MARGIN COMMENTS: CROSSOVER RADIUS IN POINT-EXPOSURE CALIBRATION

The problem
A thin PMMA film on silicon is exposed at single points with a 10 kV beam of current 10⁻¹¹ A. The readings below are made for the exercise and rounded as data are.

Dot 1: exposure time 1.2 ms, developed radius 28.6 nm
Dot 2: exposure time 8.0 ms, developed radius 50.7 nm
Dot 3: exposure time 600 ms, developed radius 484 nm
Dot 4: exposure time 2000 ms, developed radius 903 nm

The standard uncertainty of a radius is 0.3 nm for dots 1 and 2 and 4 nm for dots 3 and 4. The radius errors are independent, and times and current are taken as free of error. Find the two ranges α and β of a double-Gaussian kernel, its energy ratio η, the threshold dose D, and the radius r_c at which the two energy terms are equal.

1. What the kernel means
The energy deposited per area at distance r from the point is proportional to Q f(r), where Q is the charge and
f(r) = [exp(−r²/α²)/α² + η exp(−r²/β²)/β²] / [π(1+η)], with 0 < α < β and η > 0.
The integral of f over the plane is 1, and η is the wide term's integral divided by the narrow term's. The film is taken to be removed wherever Q f(r) ≥ D, with no variation over its depth. A uniform charge per area D just reaches this threshold, because the integral of f is 1. Since f falls with r, the dot is a disc whose edge obeys Q f(r) = D.

2. Why the reciprocal charge is the handy quantity
Put s = r², p = 1/α² and q = 1/β². The edge condition becomes
1/Q = A exp(−ps) + B exp(−qs),
A = p/[π(1+η)D], B = ηq/[π(1+η)D].
The two terms add in 1/Q, so one can be subtracted to expose the other. In ln Q they do not add.

3. In what sense there are two straight branches
Let w = Q B exp(−qs) be the wide term's share of the energy at the edge. Differentiation gives
d(ln Q)/ds = (1−w)p + wq, dw/ds = w(1−w)(p−q) > 0.
The plot of ln Q against r² is therefore one smooth curve whose slope decreases. Where w is near 0 it follows the line ps − ln A, with slope 1/α². Where w is near 1 it follows qs − ln B, with slope 1/β². Since w = B/(A+B) at r = 0, the inner line is approached there if B ≪ A.

4. Where the terms are equal
Setting A exp(−ps) = B exp(−qs) gives
r_c² = ln(A/B)/(p−q) = ln[β²/(ηα²)] / (1/α² − 1/β²).
A crossover at r_c > 0 requires β² > ηα². The two lines intersect at r_c², but the curve does not pass through the intersection. Both terms contribute there, so Q is half the value on either line, and the curve lies ln 2 below the intersection.

5. Outer pair first
For dots 3 and 4, drop the narrow term. Then
q = ln(Q₄/Q₃)/(s₄−s₃), B = exp(qs₃)/Q₃.
The data give β = 695 nm. With the narrow term found in the next comment, the ratio of dropped to kept term at dot 3 is 7.6 × 10⁻¹⁰⁹. This ratio falls as exp[−(p−q)s], so it is smaller still at dot 4.

6. Inner pair after subtraction
For dots 1 and 2, form yᵢ = 1/Qᵢ − B exp(−qsᵢ). What remains is the narrow term alone:
p = ln(y₁/y₂)/(s₂−s₁), A = y₁ exp(ps₁).
This gives α = 30.2 nm. The share w is 0.32 % at dot 1 and 2.2 % at dot 2. Without the subtraction the same two dots would give α = 30.4 nm.

7. From intercepts to η and D
The definitions of A and B yield
η = (B/q)/(A/p), D = 1/[π(A/p + B/q)].
Hence η = 0.703 and D = 1.01 C/m². The crossover is at r_c = 77.9 nm, reached with an exposure time of 187 ms.
A wrong current reading multiplies every Q by one factor. A and B are then divided by it, so D is multiplied by it, while α, β, η and r_c stay unchanged.

The curve for both terms bends from the narrow term's line to the wide term's line and passes a factor of 2 below their intersection at r_c². Plotted is the charge Q needed for a developed radius r, on a logarithmic scale against r², with α = 30.2 nm, β = 695 nm, η = 0.703 and D = 1.01 C/m² held fixed. Dots 1 and 2 lie on the inner branch, short of the crossover, while dots 3 and 4 are far outside the range shown.

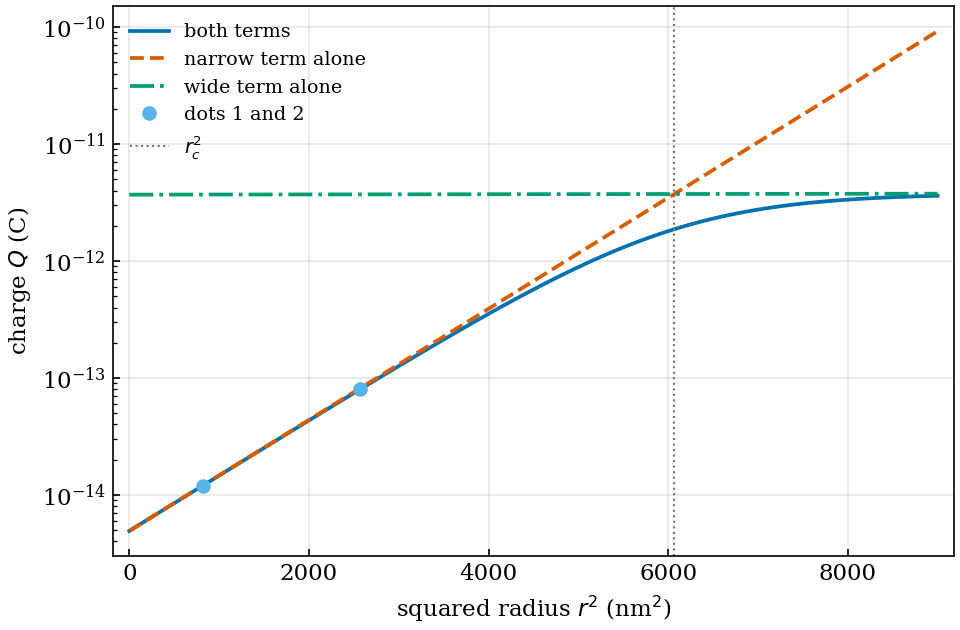

8. How radius errors enter the two terms
To first order, let b(s) = δ(ln B) − s δq be the change of the logarithm of the wide term at fixed s, and let a(s) = δ(ln A) − s δp be that of the narrow term. Both are linear in s, so two values fix each. With δsᵢ = 2rᵢ δrᵢ, the outer dots give b(sᵢ) = q δsᵢ, and therefore
b(s) = [(s₄−s) q δs₃ + (s−s₃) q δs₄]/(s₄−s₃).
At the inner dots the sum of both terms must stay equal to 1/Qᵢ:
(1−wᵢ)[a(sᵢ) − p δsᵢ] + wᵢ[b(sᵢ) − q δsᵢ] = 0.
Solving for a(sᵢ),
a(sᵢ) = p δsᵢ + [wᵢ/(1−wᵢ)] [q δsᵢ − b(sᵢ)], i = 1, 2,
a(s) = [(s₂−s) a(s₁) + (s−s₁) a(s₂)]/(s₂−s₁).

9. How they reach the parameters
The slopes change by
δp = [a(s₁)−a(s₂)]/(s₂−s₁), δq = [b(s₃)−b(s₄)]/(s₄−s₃),
and the ranges by δα = −α³ δp/2 and δβ = −β³ δq/2. The formulas of comment 7 give
δ(ln η) = b(0) − a(0) + δp/p − δq/q,
δ(ln D) = −{a(0) − δp/p + η[b(0) − δq/q]}/(1+η).
For the crossover, differentiate ln A − ps_c = ln B − qs_c, where s_c = r_c²:
δr_c = [a(s_c) − b(s_c)] / [2r_c(p−q)].
The error of r_c is thus proportional to the difference of two linear error functions, both evaluated at the crossover.

10. The result with its uncertainties
Write cᵢ = ∂r_c/∂rᵢ. The data give
c₁ = −0.734, c₂ = 1.95, c₃ = −0.0174, c₄ = 0.00916.
Independent errors add as u²(r_c) = Σ cᵢ² u²(rᵢ), and likewise for the other parameters. The standard uncertainties are

α: 30.2 nm, uncertainty 0.30 nm
β: 695 nm, uncertainty 4.9 nm
η: 0.703, uncertainty 0.014
D: 1.01 C/m², uncertainty 0.011 C/m²
r_c: 77.9 nm, uncertainty 0.63 nm

The inner pair contributes 0.63 nm to u(r_c) and the outer pair 0.079 nm. The crossover lies beyond dot 2, so the inner line is extrapolated to it, and this magnifies the error of r₂: c₂ exceeds 1. An offset common to r₁ and r₂ is not an independent error. It shifts r_c by c₁ + c₂ = 1.22 times the offset.
Four readings fix four parameters and leave no residual, so these data determine the model but do not test it.